## Appendix: Current-assisted growth in the race between conversion and voiding

**Where the assumption enters.** One intermetallic layer grows from a Cu pad into Sn, from thickness $h=0$ at $t=0$ to $h_f$ at full conversion. Voiding removes thickness at a constant drift speed $u>0$, and the joint fails at the void thickness $d_c$. Temperature, $h_f$ and $d_c$ are fixed, and the void does not alter the growth.

The assumption examined is that the current leaves the growth law $dh/dt=k/h$ unchanged. It enters when this law is integrated to the conversion time $t_f=h_f^2/(2k)$. Conversion comes first when $t_f<d_c/u$, hence when

$$u<u_0=\frac{2k\,d_c}{h_f^2}.$$

With $u=\beta j$ and constant $\beta$, the critical current density is $j_0=u_0/\beta\propto h_f^{-2}$.

**The corrected growth law.** Let Cu be the sole mobile species in the layer, with diffusivity $D$, electromigration drift velocity $v$ (positive from pad to Sn) and fixed concentrations $c_1>c_2$ at the pad and Sn sides. The quasi-steady flux $J=-D\,dc/dx+vc$ is then

$$J=v\,\frac{c_1e^{vh/D}-c_2}{e^{vh/D}-1}=\frac{D(c_1-c_2)}{h}+\frac{v(c_1+c_2)}{2}+O(v^2).$$

If each arriving Cu atom forms a volume $\Omega$ of intermetallic, $dh/dt=\Omega J$. To first order in $v$,

$$\frac{dh}{dt}=\frac{k}{h}+w,\qquad k=\Omega D(c_1-c_2),\quad w=\frac{\Omega v(c_1+c_2)}{2}.$$

Take $v\propto j$. Then $w=\gamma u$, with $\gamma$ independent of current.

**The shifted threshold.** Integration gives

$$t_f=\int_0^{h_f}\frac{h\,dh}{k+wh}=\frac{h_f^2}{2k}-\frac{w h_f^3}{3k^2}+O(w^2).$$

For $\gamma>0$, the product $u\,t_f$ increases with $u$, because $u/(k+\gamma uh)$ does. Conversion therefore comes first below the speed at which $u\,t_f=d_c$. With $s=\gamma u h_f/k$ and $\varepsilon=\gamma d_c/h_f$, this equality reads

$$1-\frac{\ln(1+s)}{s}=\varepsilon,\qquad s=2\varepsilon+\frac{8}{3}\varepsilon^2+O(\varepsilon^3).$$

Since $u=ks/(\gamma h_f)$, the critical current density becomes

$$j_c=\frac{2k\,d_c}{\beta h_f^2}\left(1+\frac{4\gamma d_c}{3h_f}\right)$$

to first order in $\varepsilon$. The relative correction does not contain $k$ or $\beta$. At fixed $d_c$ and $\gamma$, the local exponent $d\ln j_c/d\ln h_f$ changes from $-2$ to $-2-4\varepsilon/3$.

**Size for a 2 µm Sn interlayer.** The model joint has a 2 µm Sn interlayer between Cu pads, with growth from one pad. The assumed parameters are:

- intermetallic thickness per Sn thickness: 1.5, so $h_f$ = 3 µm
- critical void thickness: $d_c$ = 0.5 µm
- growth coefficient: $k$ = 10⁻¹⁷ m²/s
- drift speed per current density: $\beta$ = 10⁻²⁰ m³/(A s)
- ratio of added growth speed to voiding speed: $\gamma$ = 0.5

| Growth law | Critical current density (A/cm²) | Change from $j_0$ (%) |
|---|---:|---:|
| $k/h$ | 1.11 × 10⁴ | 0 |
| $k/h+\gamma u$, first order in $\varepsilon$ | 1.23 × 10⁴ | 11.1 |
| $k/h+\gamma u$, solved without expansion in $\varepsilon$ | 1.25 × 10⁴ | 12.3 |

In this model, drift that assists growth raises the critical current density by 11.1 % at first order. The local thickness exponent has magnitude 2.11 instead of 2.

How strongly does the correction depend on the interlayer thickness, and when is its first-order form enough? The plot shows the increase over $j_0$ at the same thickness, with $\gamma$ = 0.5, $d_c$ = 0.5 µm and 1.5 units of intermetallic thickness per unit of Sn thickness held fixed. The increase shrinks as the interlayer thickens and the two results draw together, while in thinner interlayers the first-order form falls increasingly short of the full solution.

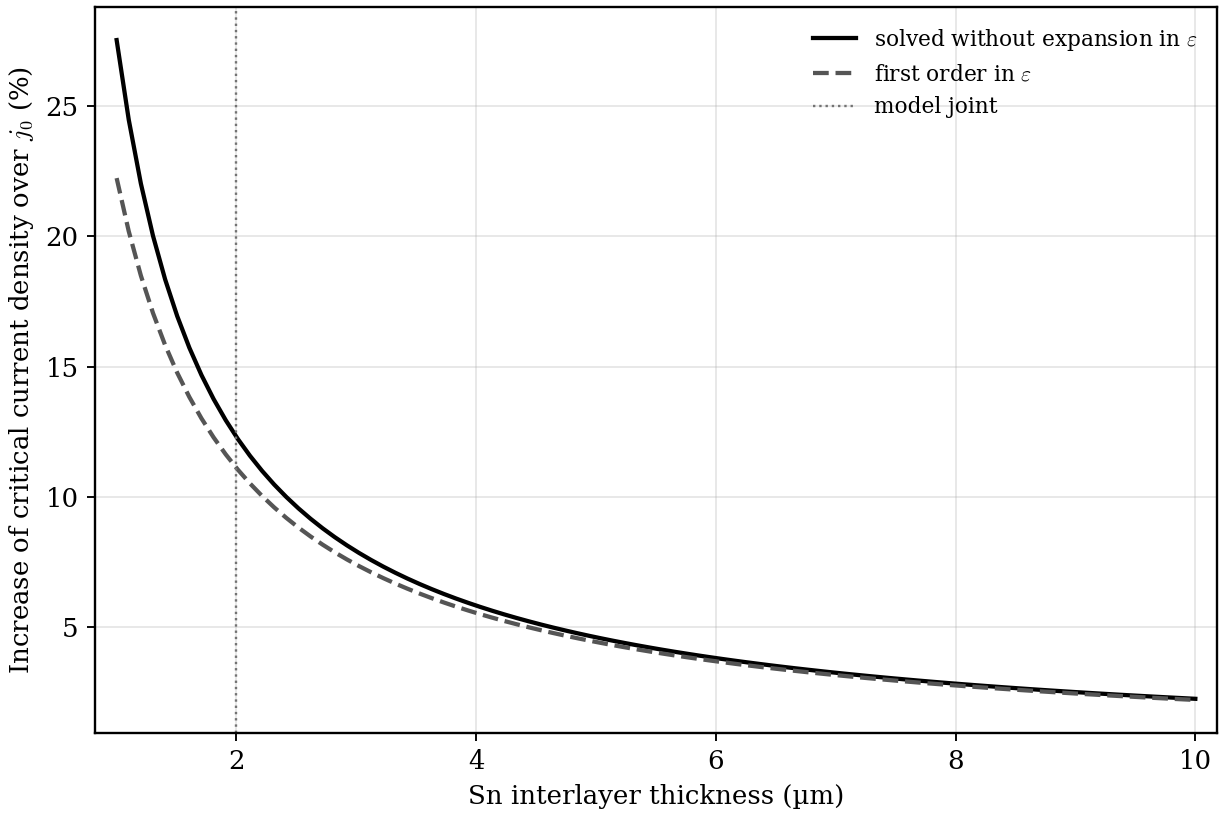

